\section*{Precision bound for an etch rate measured from interferometric fringes}

\subsection*{Statement}

A transparent film of refractive index $n$ is etched at a constant rate $R$ and is illuminated at normal incidence with light of vacuum wavelength $\lambda$. The reflected signal is sampled $N\ge 2$ times at intervals $\Delta t$. With the centred index $u_k=k-(N-1)/2$, where $k=0,\dots,N-1$, the samples are modelled as
\begin{equation}\label{eq:model}
y_k=B+A\cos\theta_k+w_k,\qquad \theta_k=\omega u_k+\phi,\qquad \omega=\frac{4\pi nR\,\Delta t}{\lambda}.
\end{equation}
The premises are the following.
\begin{itemize}
\item The noise terms $w_k$ are independent and Gaussian, with mean zero and standard deviation $s$.
\item The offset $B$, the amplitude $A>0$ and the quantities $s$, $n$, $\lambda$, $\Delta t$ are known. The rate $R$ and the mid-record phase $\phi$ are unknown.
\item There are more than two samples per fringe: $0<\omega<\pi$.
\item The estimator $\hat R$ has finite variance and is unbiased for all $R$ and $\phi$ in a neighbourhood of the true values.
\end{itemize}
Define
\begin{equation}\label{eq:sigma0}
\sigma_0=\frac{\lambda}{4\pi n\,\Delta t}\,\frac{\sqrt{24}\,s}{A\,N^{3/2}},\qquad \eta=\frac{1}{N\sin\omega}.
\end{equation}
Then the standard deviation of the estimated rate obeys
\begin{equation}\label{eq:bound}
\operatorname{sd}(\hat R)\ge\frac{\sigma_0}{\sqrt{1+6\eta}},
\end{equation}
and the ratio of the Cram\'er--Rao bound to $\sigma_0$ tends to one as $\eta\to0$. The record covers $M=N\omega/(2\pi)$ fringes, and with at least four samples per fringe $\eta\le 1/(4M)$. For such a record covering many fringes, the bound is therefore $\operatorname{sd}(\hat R)\ge\sigma_0$ up to a factor that tends to one.

Problems 1 to 4 prove this statement, Problems 5 and 6 vary the premises on the phase and on the fringe shape, and Problem 7 treats a nitride etch.

\subsection*{Problem 1. From film thickness to fringe frequency}

A flat, uniform film of thickness $d$ lies between vacuum and a semi-infinite substrate of real index $n_s$, with $1<n<n_s$. The light is monochromatic. Find the Fourier series of the reflectance and identify $A$, $B$, $\omega$ and $\phi$.

\paragraph{Solution.}
The Fresnel amplitude coefficients of the upper and lower interfaces, for light travelling towards the substrate, and the phase of one round trip in the film are
\begin{equation}
a=\frac{1-n}{1+n},\qquad b=\frac{n-n_s}{n+n_s},\qquad \delta=\frac{4\pi nd}{\lambda}.
\end{equation}
Both coefficients lie between $-1$ and $0$, so $q=ab$ lies between $0$ and $1$. At the upper interface the two transmission coefficients have the product $1-a^2$, and the reflection coefficient from inside is $-a$. Summing the multiple reflections gives the reflected amplitude
\begin{equation}
r=a+(1-a^2)\,b\,e^{i\delta}\sum_{m=0}^{\infty}\left(-q\,e^{i\delta}\right)^m=\frac{a+b\,e^{i\delta}}{1+q\,e^{i\delta}},
\end{equation}
and hence the reflectance
\begin{equation}\label{eq:airy}
\rho(\delta)=|r|^2=1-\frac{(1-a^2)(1-b^2)}{1+q^2+2q\cos\delta}.
\end{equation}
Adding a geometric series to its complex conjugate gives
\begin{equation}
1+2\sum_{m=1}^{\infty}(-q)^m\cos m\delta=\frac{1-q^2}{1+q^2+2q\cos\delta}.
\end{equation}
With $\tau=(1-a^2)(1-b^2)/(1-q^2)$ the reflectance becomes
\begin{equation}\label{eq:series}
\rho(\delta)=B+A\sum_{m=1}^{\infty}(-q)^{m-1}\cos m\delta,\qquad B=1-\tau,\qquad A=2\tau q.
\end{equation}

Let $d_c$ be the thickness at the middle of the record. At sample $k$ the thickness is $d_c-R\,\Delta t\,u_k$. Since $\rho$ is even, its argument may be taken as $\theta_k=-\delta=\omega u_k+\phi$, with $\omega$ as in \eqref{eq:model} and $\phi=-4\pi nd_c/\lambda$. One fringe corresponds to the removal of a thickness $\lambda/(2n)$. The sinusoidal model \eqref{eq:model} is defined by keeping the term $m=1$ of \eqref{eq:series} and adding noise, with the signal expressed in units of reflectance.

\subsection*{Problem 2. The information in the record}

Find the Fisher information matrix of the model \eqref{eq:model} for the parameters $(\omega,\phi)$, and separate its oscillating part.

\paragraph{Solution.}
Write $\mu_k=B+A\cos\theta_k$ for the mean of sample $k$. Up to a constant, the log-likelihood is $-\sum_k(y_k-\mu_k)^2/(2s^2)$. Its derivative with respect to parameter $i$ is $s^{-2}\sum_k w_k\,\partial_i\mu_k$. The Fisher matrix is the covariance matrix of these derivatives, and the independence of the $w_k$ reduces it to
\begin{equation}\label{eq:fisher}
J_{ij}=\frac{1}{s^2}\sum_{k=0}^{N-1}\partial_i\mu_k\,\partial_j\mu_k.
\end{equation}
Here $\partial_\omega\mu_k=-Au_k\sin\theta_k$ and $\partial_\phi\mu_k=-A\sin\theta_k$, so every entry contains $\sin^2\theta_k=(1-\cos2\theta_k)/2$. The centred index satisfies
\begin{equation}
\sum_k u_k=0,\qquad S=\sum_k u_k^2=\frac{N(N^2-1)}{12}.
\end{equation}
Introduce the normalised oscillating sums
\begin{equation}\label{eq:edef}
e_0=\frac{\sum_k\cos2\theta_k}{N},\qquad
e_1=\frac{\sum_k u_k\cos2\theta_k}{\sqrt{NS}},\qquad
e_2=\frac{\sum_k u_k^2\cos2\theta_k}{S}.
\end{equation}
In terms of these,
\begin{equation}\label{eq:J}
J=\frac{A^2}{2s^2}
\begin{pmatrix}
S(1-e_2) & -\sqrt{NS}\,e_1\\
-\sqrt{NS}\,e_1 & N(1-e_0)
\end{pmatrix}.
\end{equation}

\subsection*{Problem 3. The size of the oscillating sums}

Show that, for every phase $\phi$,
\begin{equation}\label{eq:ebounds}
|e_0|\le\eta,\qquad |e_1|\le\sqrt{12}\,\eta,\qquad |e_2|\le6\eta,
\end{equation}
and relate $\eta$ to the number of fringes.

\paragraph{Solution.}
Put $p_k=\sin(2\theta_k+\omega)$, so that $p_{k-1}=\sin(2\theta_k-\omega)$ and $p_k-p_{k-1}=2\sin\omega\cos2\theta_k$. For any real weights $g_k$, summation by parts gives
\begin{equation}
2\sin\omega\sum_{k=0}^{N-1}g_k\cos2\theta_k
=g_{N-1}p_{N-1}-g_0p_{-1}-\sum_{k=0}^{N-2}(g_{k+1}-g_k)\,p_k.
\end{equation}
Since $|p_k|\le1$ and $\sin\omega>0$,
\begin{equation}\label{eq:lemma}
\left|\sum_{k=0}^{N-1}g_k\cos2\theta_k\right|
\le\frac{|g_0|+|g_{N-1}|+\sum_{k=0}^{N-2}|g_{k+1}-g_k|}{2\sin\omega}.
\end{equation}
For $g_k=1$ the numerator is $2$. For $g_k=u_k$ it is $2(N-1)$. For $g_k=u_k^2$ each end value is $(N-1)^2/4$, and the weights fall once and rise once by no more than that amount, so the numerator is at most $(N-1)^2$. Division by the normalisations in \eqref{eq:edef} yields
\begin{equation}
|e_0|\le\eta,\qquad |e_1|\le\sqrt{12}\,\eta\sqrt{\frac{N-1}{N+1}},\qquad |e_2|\le6\eta\,\frac{N-1}{N+1},
\end{equation}
which implies \eqref{eq:ebounds}.

At least four samples per fringe means $\omega\le\pi/2$. On that interval the sine is concave, so $\sin\omega\ge2\omega/\pi$ and $\eta\le\pi/(2N\omega)=1/(4M)$.

\subsection*{Problem 4. The bound on the rate}

Prove \eqref{eq:bound}. Find the Cram\'er--Rao bound at finite $N$, its limit for $\eta\to0$ and its dependence on the duration of the record.

\paragraph{Solution.}
The likelihood is Gaussian with a mean that is smooth in the parameters, so the Cram\'er--Rao theorem applies to the unbiased estimator $\hat\omega=4\pi n\,\Delta t\,\hat R/\lambda$. Applied with $\phi$ held fixed, the theorem gives $\operatorname{var}(\hat\omega)\,J_{\omega\omega}\ge1$. By \eqref{eq:J} and \eqref{eq:ebounds},
\begin{equation}
J_{\omega\omega}=\frac{A^2N(N^2-1)}{24s^2}\,(1-e_2)\le\frac{A^2N^3}{24s^2}\,(1+6\eta).
\end{equation}
Hence $\operatorname{var}(\hat\omega)\ge24s^2/[A^2N^3(1+6\eta)]$. Taking the square root and multiplying by $\lambda/(4\pi n\,\Delta t)$ proves \eqref{eq:bound} for every $N\ge2$.

With both parameters unknown and $J$ invertible, the theorem gives $\operatorname{var}(\hat\omega)\ge(J^{-1})_{\omega\omega}$. Inverting \eqref{eq:J},
\begin{equation}\label{eq:Q}
(J^{-1})_{\omega\omega}=\frac{24s^2}{A^2N(N^2-1)\,Q},\qquad Q=1-e_2-\frac{e_1^2}{1-e_0}.
\end{equation}
For $\eta\le1/13$ the last term of $Q$ lies between $0$ and $12\eta^2/(1-\eta)\le\eta$ in magnitude. Then $J$ is invertible, and the Cram\'er--Rao bound on the standard deviation of the rate is
\begin{equation}\label{eq:cr}
\sigma_{\mathrm{CR}}=\frac{\sigma_0}{\sqrt{(1-N^{-2})\,Q}},\qquad 1-7\eta\le Q\le1+6\eta.
\end{equation}
Because $\eta\ge1/N$, the limit $\eta\to0$ entails $N\to\infty$ as well as $Q\to1$. Thus $\sigma_{\mathrm{CR}}/\sigma_0\to1$, uniformly in $\phi$, which completes the proof of the statement.

In terms of the duration $T=N\Delta t$,
\begin{equation}
\sigma_0=\frac{\lambda}{4\pi n}\,\frac{s}{A}\sqrt{\frac{24\,\Delta t}{T^3}}.
\end{equation}
At fixed noise per sample, doubling the duration at fixed $\Delta t$ divides $\sigma_0$ by $2\sqrt2$, whereas halving $\Delta t$ at fixed duration divides it by $\sqrt2$.

\subsection*{Problem 5. The cost of the unknown phase}

Suppose that the phase $\theta_0$ at the first sample is known. Show that the Cram\'er--Rao bound for $\eta\to0$ is then $\sigma_0/2$.

\paragraph{Solution.}
Now $\theta_k=\omega k+\theta_0$, and $\omega$ is the single unknown. Equation \eqref{eq:fisher} gives the information
\begin{equation}
J_1=\frac{A^2}{2s^2}\left[\frac{(N-1)N(2N-1)}{6}-\sum_k k^2\cos2\theta_k\right].
\end{equation}
By \eqref{eq:lemma} with $g_k=k^2$, the last sum is at most $(N-1)^2/\sin\omega\le N^3\eta$ in magnitude. The bracket divided by $N^3$ therefore tends to $1/3$, and the variance bound $1/J_1$ approaches $6s^2/(A^2N^3)$. This is a quarter of the limiting form of \eqref{eq:Q}, so the bound on the rate is $\sigma_0/2$. Not knowing the starting phase doubles the limiting bound on the standard deviation.

\subsection*{Problem 6. The harmonics of the fringe}

Replace the sinusoid in \eqref{eq:model} by the full reflectance $\rho(\theta_k)$ of \eqref{eq:airy}, taken as a known function. Find the Cram\'er--Rao bound, and its limiting form for $N\to\infty$ at a fixed irrational value of $\omega/(2\pi)$.

\paragraph{Solution.}
With $\mu_k=\rho(\theta_k)$, equation \eqref{eq:fisher} gives
\begin{equation}\label{eq:full}
J^{\rho}=\frac{1}{s^2}\sum_k\rho'(\theta_k)^2
\begin{pmatrix}u_k^2&u_k\\ u_k&1\end{pmatrix},\qquad
\sigma_\rho=\frac{\lambda}{4\pi n\,\Delta t}\sqrt{\left[(J^{\rho})^{-1}\right]_{\omega\omega}}.
\end{equation}
Differentiating \eqref{eq:series} and using the orthogonality of the sines, the mean of $\rho'^2$ over one period is $A^2H/2$, where
\begin{equation}
H=\sum_{m=1}^{\infty}m^2q^{2m-2}=\frac{1+q^2}{(1-q^2)^3}.
\end{equation}
The remainder of $\rho'^2$ is a series in $\cos j\theta$, $j\ge1$, with absolutely summable coefficients. For each $j$, inequality \eqref{eq:lemma} holds with $\cos j\theta_k$ on the left and $|\sin(j\omega/2)|$ in place of $\sin\omega$, and this sine is nonzero for irrational $\omega/(2\pi)$. Each sum normalised as in \eqref{eq:edef} thus tends to zero. Each is also at most one in magnitude, so the whole remainder vanishes in the limit by dominated convergence. The calculation of Problem 4 then applies with $A^2$ replaced by $A^2H$:
\begin{equation}\label{eq:harm}
\frac{\sigma_\rho}{\sigma_0}\to\frac{1}{\sqrt H}.
\end{equation}
Since $H>1$, the harmonics lower the limiting bound.

\subsection*{Problem 7. A silicon nitride etch monitored at 670 nm}

The nitride is represented by a transparent model film of assumed index $n=2.0$ on a model substrate of assumed real index $n_s=3.8$. The assumed etch rate is 2 nm/s, the assumed thickness at the first sample is 1000 nm, and the assumed noise is $s=0.005$ in units of reflectance. All results below belong to this model. The monitor operates at 670 nm and takes 400 samples at intervals of 1 s.

(a) Evaluate the bound for the sinusoidal model. (b) Evaluate it for the full reflectance. (c) For the sinusoidal model, find a number of samples that is necessary for a standard deviation of at most 1 pm/s.

\paragraph{Solution.}
(a) The Fresnel coefficients are $a=-0.333$ and $b=-0.310$, so $q=0.103$. Equation \eqref{eq:series} gives the offset $B=0.188$ and the amplitude $A=0.168$. One fringe corresponds to 167.5 nm of film and lasts 83.75 s. At the last sample 202 nm of film remain, so the whole record is taken on the film.

The phase advances by $\omega=0.0750$ radians per sample, and the record covers $M=4.78$ fringes. This gives $\eta=0.0334$, which is below $1/13$, so \eqref{eq:cr} applies. The factor $\lambda/(4\pi n\,\Delta t)$ is 26.7 nm/s, and \eqref{eq:sigma0} yields
\begin{equation}
\sigma_0=0.486\ \mathrm{pm/s},
\end{equation}
which is 0.0243\,\% of the rate. By \eqref{eq:bound}, whatever the starting thickness, no unbiased estimator has a standard deviation below 0.444 pm/s for a record of this length taken on the film.

For the assumed starting thickness, $d_c=601$ nm fixes the phase. The sums \eqref{eq:edef} then give $Q=1.044$, and \eqref{eq:cr} gives $\sigma_{\mathrm{CR}}=0.476$ pm/s.

(b) The harmonic factor is $H=1.044$, so the limiting expression from \eqref{eq:harm} is $\sigma_0/\sqrt H=0.476$ pm/s. For the finite record, the sums in \eqref{eq:full} give $\sigma_\rho=0.458$ pm/s. This is lower than the bound $\sigma_{\mathrm{CR}}$ of the sinusoidal model by 3.6\,\%.

(c) Let $\sigma_*$ be the required standard deviation. Squaring \eqref{eq:bound} and inserting \eqref{eq:sigma0} shows that $\operatorname{sd}(\hat R)\le\sigma_*$ requires
\begin{equation}
N^3+\frac{6N^2}{\sin\omega}\ge24\left(\frac{\lambda\,s}{4\pi n\,\Delta t\,A\,\sigma_*}\right)^2.
\end{equation}
The left side increases with $N$. For $\sigma_*=1$ pm/s, the smallest integer that satisfies the inequality is $N=224$. An unbiased estimate of that precision therefore needs a duration $T$ of at least 224 s, during which 448 nm of the model nitride film, or 2.67 fringes, are etched away.

The lower bound on $\operatorname{sd}(\hat R)$ in the sinusoidal model is plotted against the number of samples, for the same film and noise, with $\Delta t=1$ s and a starting thickness of 1000 nm. The Cram\'er--Rao bound $\sigma_{\mathrm{CR}}$, obtained from \eqref{eq:Q}, oscillates about the line $\sigma_0\propto N^{-3/2}$ and approaches it as the record covers more fringes. The bound \eqref{eq:bound}, which holds for every phase, lies below both and falls to $\sigma_*=1$ pm/s at $N=224$, so this number of samples is necessary but not sufficient.

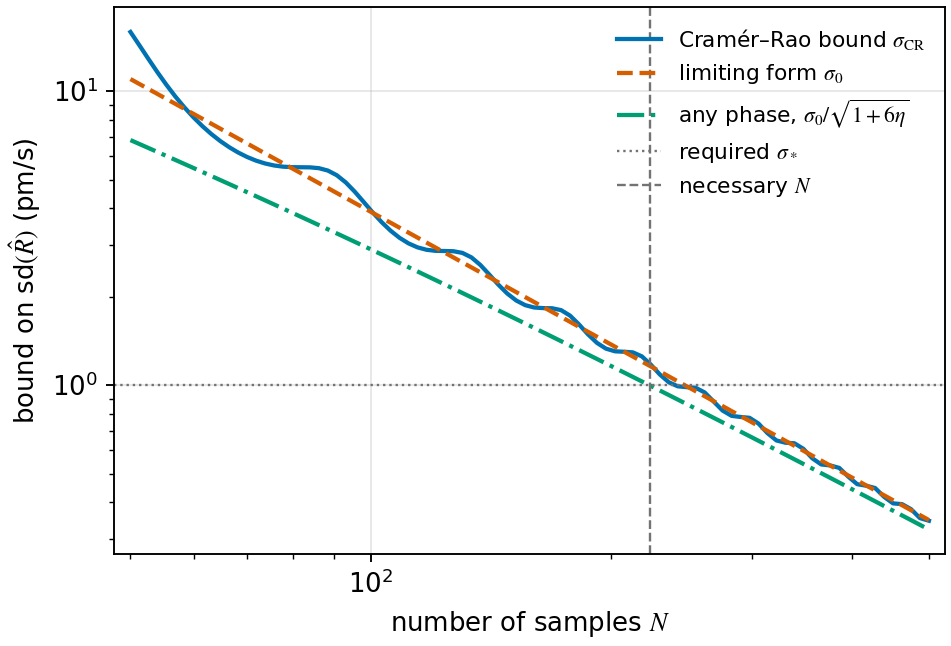

